Dear colleague,

The cobalt K counts from your thick Co–Cu alloy have two sources. Some cobalt atoms are ionised by the incident beam. Others are ionised by copper K photons born inside the alloy. Below I derive the ratio of the second contribution to the first, then evaluate it for a model alloy. Index $i$ denotes cobalt, whose line you measure, and $j$ denotes copper, whose line does the enhancing.

## Premises and conventions

**Geometry.** The alloy is homogeneous, has a flat surface, and fills the half-space below it. A parallel monochromatic beam of photon energy $E_0$ enters at the angle $\psi_1$, and the detector looks at the take-off angle $\psi_2$. Both angles are measured from the surface, with $0<\psi_1,\psi_2\le\pi/2$. The detector accepts cobalt photons from every lateral position with the same small solid angle $\Omega$ and the same efficiency $\eta$. Rays are straight, and reflection and interference are left out.

**Depth.** I measure depth as mass per area, $s=\rho z$, where $\rho$ is the density and $z$ the geometrical depth. All absorption coefficients are therefore mass coefficients, in area per mass.

**Attenuation.** $\mu(E)$ is the total mass attenuation coefficient of the alloy. A scattered photon counts as lost. With mass fractions $C_i$ and $C_j$, where $C_i+C_j=1$, the mixture rule reads

$$\mu(E)=C_i\,\mu_i(E)+C_j\,\mu_j(E).$$

**Absorption and emission.** $\tau_i(E)$ is the part of the mass coefficient of pure element $i$ that belongs to photoabsorption in its K shell, and likewise for $j$. The yield $g_i$ is the mean number of photons of the measured line emitted per K-shell absorption in $i$. The yield $g_j$ is the same for the enhancing line of $j$. Neither yield depends on which photon made the vacancy. Emission is isotropic. Ionisation by electrons is left out.

**Energies.** The copper K series is represented by one line of energy $E_j$, and the cobalt line has energy $E_i$. With K-edge energies $K_i$ and $K_j$, the order is

$$E_i<K_i<E_j<K_j<E_0 .$$

Thus the beam ionises both K shells, and the copper line can ionise the cobalt K shell but not the copper K shell. The cobalt line can ionise neither. Lines from outer shells are taken to lie below both edges. The chain of K-shell excitation by fluorescence therefore ends after one step, and the cobalt signal is the sum of a primary part $P$ and a secondary part $S$.

Three abbreviations carry the geometry:

$$a=\frac{\mu(E_0)}{\sin\psi_1},\qquad b=\frac{\mu(E_i)}{\sin\psi_2},\qquad m=\mu(E_j).$$

No angle appears in $m$, because the copper photons travel in all directions inside the alloy.

## Step 1: the primary signal

Let $N_0$ photons enter the alloy. To reach depth $s$, a photon travels the mass path $s/\sin\psi_1$, so $N_0e^{-as}$ photons arrive there. In crossing a layer $ds$ they travel $ds/\sin\psi_1$. The number of cobalt K absorptions in the layer is

$$N_0\,\frac{C_i\tau_i(E_0)}{\sin\psi_1}\,e^{-as}\,ds .$$

Each absorption gives $g_i$ line photons on average. The fraction $\Omega/4\pi$ starts toward the detector, the fraction $e^{-bs}$ of these survives to the surface, and the fraction $\eta$ of those is counted. Integration over depth gives

$$P=N_0\,\frac{\eta\Omega}{4\pi}\,g_i\,\frac{C_i\tau_i(E_0)}{\sin\psi_1}\int_0^\infty e^{-(a+b)s}\,ds
= N_0\,\frac{\eta\Omega}{4\pi}\,g_i\,\frac{C_i\tau_i(E_0)}{\sin\psi_1}\,\frac{1}{a+b}.$$

## Step 2: copper photons as an internal source

The same count for copper gives the number of copper line photons born between $s$ and $s+ds$:

$$q(s)\,ds=N_0\,g_j\,\frac{C_j\tau_j(E_0)}{\sin\psi_1}\,e^{-as}\,ds .$$

Now take a cobalt-bearing layer $ds'$ at depth $s'$, separated from the source layer by $t=|s'-s|$. Let $u$ be the cosine of the angle between a copper photon's direction and the surface normal that points from the source layer toward $s'$. Photons with $0<u\le1$ head toward the layer, and the others head away from it.

Isotropic emission puts the fraction

$$\frac{2\pi\,du}{4\pi}=\frac{du}{2}$$

of all photons into the interval $du$. This is the origin of the factor $\tfrac12$ in the result.

A photon with cosine $u$ covers the mass path $t/u$ before it reaches the layer and survives with probability $e^{-mt/u}$. Inside the layer it covers $ds'/u$, so its probability of K absorption in cobalt is $C_i\tau_i(E_j)\,ds'/u$. Summed over directions, one copper photon born at $s$ produces

$$\frac12\,C_i\tau_i(E_j)\,k(t)\,ds',\qquad k(t)=\int_0^1 e^{-mt/u}\,\frac{du}{u},$$

cobalt K absorptions in the layer. The lateral position of the absorption does not matter, because the alloy is laterally unbounded and the detector accepts all positions equally.

## Step 3: the secondary signal

The excited cobalt atoms emit $g_i$ line photons per absorption, and these escape from $s'$ with the factor $e^{-bs'}$. Adding all pairs of source depth and excitation depth gives

$$S=N_0\,\frac{\eta\Omega}{4\pi}\,g_i\,g_j\,\frac{C_j\tau_j(E_0)}{\sin\psi_1}\,\frac{C_i\tau_i(E_j)}{2}\,J,$$

$$J=\int_0^\infty\! ds\int_0^\infty\! ds'\;e^{-as}\,k(|s-s'|)\,e^{-bs'} .$$

The double integral $J$ contains the whole depth problem.

## Step 4: splitting the double integral

I divide the quadrant of depths along the line $s=s'$.

*Cobalt below the copper emitter.* Here $s'=s+t$ with $t>0$. The change from $(s,s')$ to $(s,t)$ has unit Jacobian, and the exponent becomes $-as-b(s+t)$. The two integrals separate:

$$J_{\text{below}}=\int_0^\infty e^{-(a+b)s}\,ds\int_0^\infty e^{-bt}k(t)\,dt=\frac{H(b)}{a+b}.$$

*Cobalt above the copper emitter.* Here $s=s'+t$ with $t>0$, and the exponent becomes $-a(s'+t)-bs'$. Therefore

$$J_{\text{above}}=\int_0^\infty e^{-(a+b)s'}\,ds'\int_0^\infty e^{-at}k(t)\,dt=\frac{H(a)}{a+b}.$$

Both parts use the same function,

$$H(p)=\int_0^\infty e^{-pt}\,k(t)\,dt,\qquad p>0 .$$

To evaluate it, insert $k(t)$. The integrand is non-negative, so Tonelli's theorem permits the exchange of the two integrations:

$$H(p)=\int_0^1\frac{du}{u}\int_0^\infty e^{-(p+m/u)t}\,dt
=\int_0^1\frac{du}{u}\,\frac{1}{p+m/u}
=\int_0^1\frac{du}{m+pu}.$$

The last integral is elementary:

$$H(p)=\frac1p\Big[\ln(m+pu)\Big]_{u=0}^{u=1}=\frac1p\ln\!\left(1+\frac pm\right).$$

Its finite value also shows that the growth of $k(t)$ as $t\to0$ is integrable. The sum of the two regions is

$$J=\frac{L}{a+b},\qquad L=\frac{\ln(1+a/m)}{a}+\frac{\ln(1+b/m)}{b}.$$

## Step 5: the ratio

Divide $S$ by $P$. The factors $N_0$, $\eta\Omega/4\pi$, $g_i$, $C_i$ and $1/\sin\psi_1$ cancel, and so does $1/(a+b)$. What remains is

$$\boxed{\;\frac SP=\frac12\,C_j\,g_j\,\tau_i(E_j)\,\frac{\tau_j(E_0)}{\tau_i(E_0)}\,L\;}$$

The coefficient $\tau_i(E_j)$ is an area per mass and $L$ is a mass per area, so the ratio is dimensionless. If you prefer linear coefficients, multiply $\tau_i(E_j)$, $a$, $b$ and $m$ by $\rho$. Then $L$ acquires a factor $1/\rho$, and the ratio is unchanged. You do not need the density of the alloy.

## What the formula tells you

**The two logarithms have separate meanings.** The term with $a$ counts cobalt excited above the copper emitter, and the term with $b$ counts cobalt excited below it. Their shares of the secondary signal are $H(a)/L$ and $H(b)/L$.

**The angles act through $a$ and $b$.** For every $u$ in $(0,1]$ the integrand $1/(m+pu)$ falls as $p$ rises, so $H(p)$ falls too. At fixed energies and composition, lowering either angle toward the surface raises $a$ or $b$ and reduces the relative enhancement.

**There is a ceiling.** Since $\ln(1+x)<x$ for $x>0$, we have $H(p)<1/m$ and $L<2/m$. Hence

$$\frac SP<\frac{C_jg_j\tau_j(E_0)}{C_i\tau_i(E_0)}\cdot\frac{C_i\tau_i(E_j)}{m}.$$

The first factor is the number of copper line photons produced per primary cobalt K absorption. The second is the probability that a copper photon, removed somewhere in an unbounded alloy, is removed by cobalt K absorption. The ceiling is approached when $a/m$ and $b/m$ both tend to zero. Copper photons lost through the surface then cease to matter, and the factor $\tfrac12$ is compensated by the two equal terms of $L$. 

**Dilute cobalt is still enhanced.** When $C_i\to0$, the coefficients $a$, $b$ and $m$ tend to their positive values for pure copper. The ratio then tends to a positive limit, since $P$ and $S$ both vanish in proportion to $C_i$.

## A worked case: cobalt K enhanced by copper K

Take a model Co–Cu alloy with mass fractions 0.3 of cobalt and 0.7 of copper. The beam enters at 60° and the detector looks at 40°, both from the surface. The copper line yield is assumed to be $g_j=$ 0.4. The mass coefficients in the table are assumed as well, so the result belongs to this model and is no measured property of a real alloy.

| Assumed coefficient, in cm²/g | Co | Cu |
|---|---|---|
| total, at $E_0$ | 40 | 50 |
| total, at the Cu line $E_j$ | 320 | 50 |
| total, at the Co line $E_i$ | 60 | 80 |
| K shell, at $E_0$ | 35 | 45 |
| K shell, at the Cu line $E_j$ | 280 | 0 |

The zero follows from $E_j<K_j$.

First, the mixture rule gives the alloy coefficients: $\mu(E_0)=$ 47 cm²/g, $\mu(E_i)=$ 74 cm²/g and $m=$ 131 cm²/g. Division of the first two by the sines of their angles gives $a=$ 54.27 cm²/g and $b=$ 115.1 cm²/g.

Next, the two depth terms are

- $H(a)=$ 0.006387 g/cm², for cobalt above the copper emitter;
- $H(b)=$ 0.005478 g/cm², for cobalt below it.

Here $a<b$, so the first term is the larger. Their sum is $L=$ 0.01186 g/cm².

The factor in front of $L$ is

$$\frac12\,C_j\,g_j\,\tau_i(E_j)\,\frac{\tau_j(E_0)}{\tau_i(E_0)},$$

which equals 50.40 cm²/g. Multiplication by $L$ gives the enhancement:

**$S/P=$ 0.598.**

For comparison, the ceiling obtained by replacing $L$ with $2/m$ is 0.769 for the same alloy.

The plot below shows $S/P$ against the take-off angle $\psi_2$ for three incidence angles $\psi_1$, with the composition, the copper line yield and all mass coefficients held at the values of the worked case. Lowering either angle reduces the enhancement, and all three curves stay below the ceiling, even when the detector looks along the surface normal.

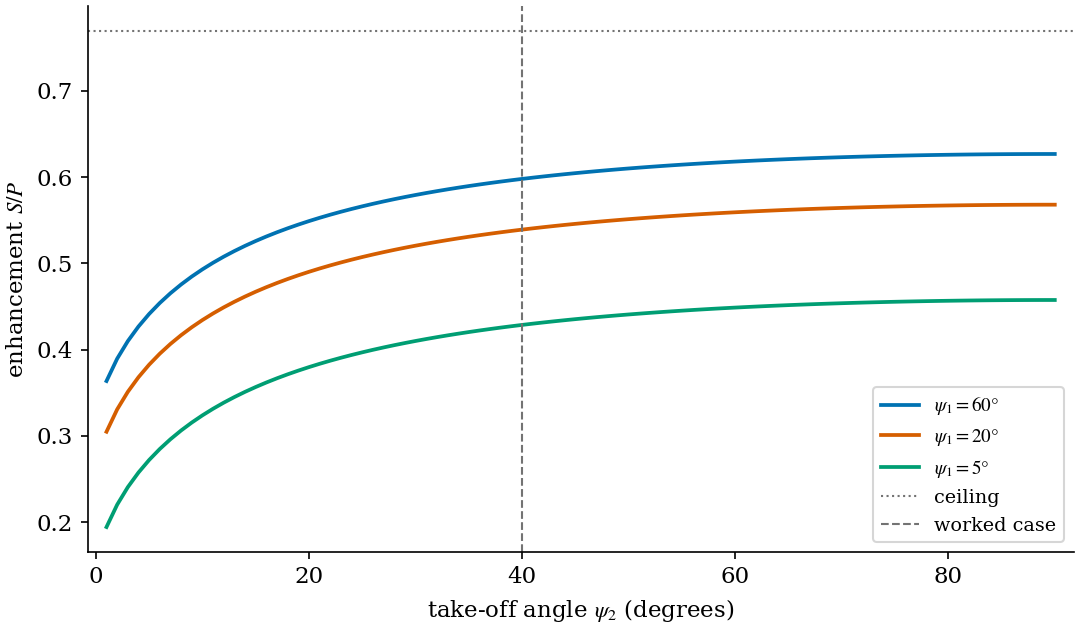

In your count rate, the secondary part makes up the fraction $(S/P)/(1+S/P)$, which is 37.4 % of all cobalt K counts in this model. To recover the primary signal, multiply the total cobalt signal by $1/(1+S/P)=$ 0.626. If you assigned every count to direct excitation by the beam, you would overstate the primary signal by 59.8 %.